Hi Nomvula,

You asked whether the energy grid for the Zener current can stay at 11 points when you start the bias sweep. Please set it to 65. The current you already have at −2.1 V can stand, since its integral is only 0.4 % too small, but that accuracy won't carry over to other biases. The plot adds the factors of the integrand one at a time, for our two-band WKB model of the GaAs-like junction at 300 K.

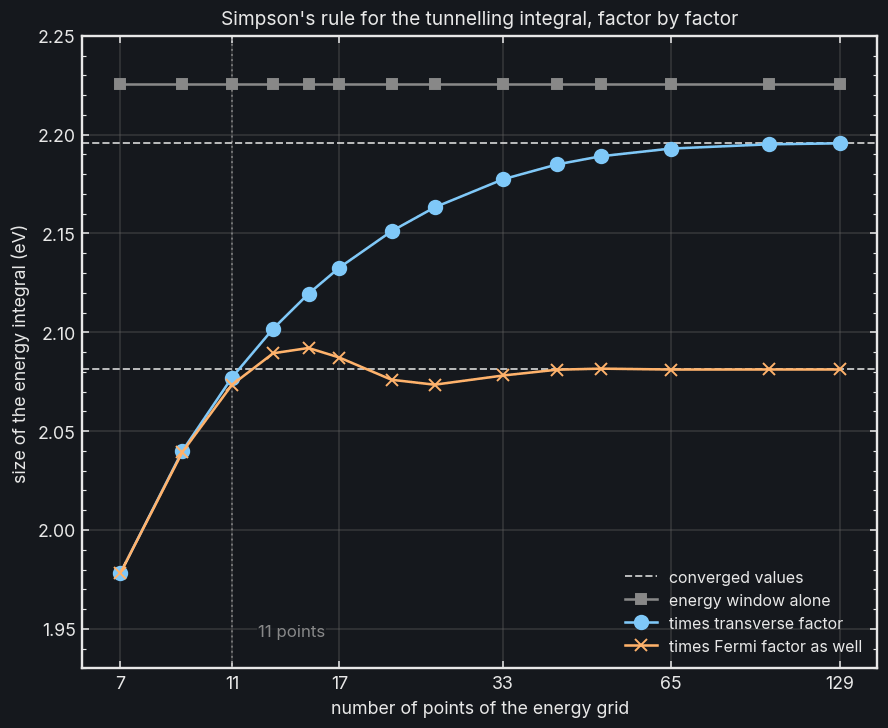

**Grey: the window.** The integrand is 1 across the whole range where the bands overlap, $E_m = 2.226$ eV. Simpson's rule integrates a constant exactly, so anything that moves in the other curves comes from the factors.

**Blue: the transverse factor.** This is $1-\exp(-u/E_b)$, with $u$ the distance to the nearer end of the window and $E_b = 14.8$ meV. It should remove about $2E_b = 0.03$ eV, the distance from grey down to the upper dashed line. At 11 points the spacing is $h = 0.223$ eV, so the grid sees zero at the two end points and 1 everywhere else. Each end point has weight $h/3$, and the rule therefore removes $2h/3 = 0.148$ eV, whatever $E_b$ is. You can check that against the drop from grey to blue on the dotted vertical. The left part of the blue curve thus measures the grid and says almost nothing about tunnelling.

**Orange: the Fermi factor.** Filled states on the n side block tunnelling in roughly the lowest 0.11 eV of the window, and a thinner strip is lost at the top. The true cost is the gap between the two dashed lines, about 0.115 eV. Now compare that with the gap between circle and cross at 11 points. The first interior grid point already lies above the blocked strip, so the grid hardly notices it.

So there are two errors, each more than 5 % of the integral: one factor is charged about five times too much, the other almost nothing. They have opposite signs and nearly cancel. The clearest sign is on the dotted vertical: see which of the two markers lies closer to the lower dashed line, the converged value of the *full* integral.

**Why this won't survive the sweep.** The true loss at the ends, $2.226 - 2.081 = 0.145$ eV, is set by the doping, the temperature and $E_b$, and hardly changes with reverse bias in this range. Simpson's loss of $2h/3$ grows with the window. At −2.6 V the window is 2.726 eV wide, and 11 points would remove 0.182 eV. The integral would then come out between 1 and 2 % too small, an error that drifts with bias.

**Don't rely on one grid doubling to catch it.** Going from 11 to 21 points (the first cross to the right of 17) moves the result by only about 0.003 eV. The usual Simpson estimate, one fifteenth of the change, would promise an error of 0.0002 eV at 21 points. Look at how far that cross still is from its dashed line. The estimate assumes that the grid already resolves the integrand, and here it doesn't.

**Why 65.** Follow the orange crosses to the right until they stay on their line; 65 is safely past that point. At −2.6 V, 65 points give a spacing of 43 meV, still finer than 49 points give here (46 meV). Blue needs more points than orange to settle, but you needn't pay for that: the Fermi factor cuts the integrand to 1.5 % at the lower end and about a third at the upper, which weakens the sharp corners that blue struggles with.

If you ever run the transverse factor on its own as a test, choose the grid from the blue curve instead.

Best,
Tomasz

The calculation behind this took 0.04 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
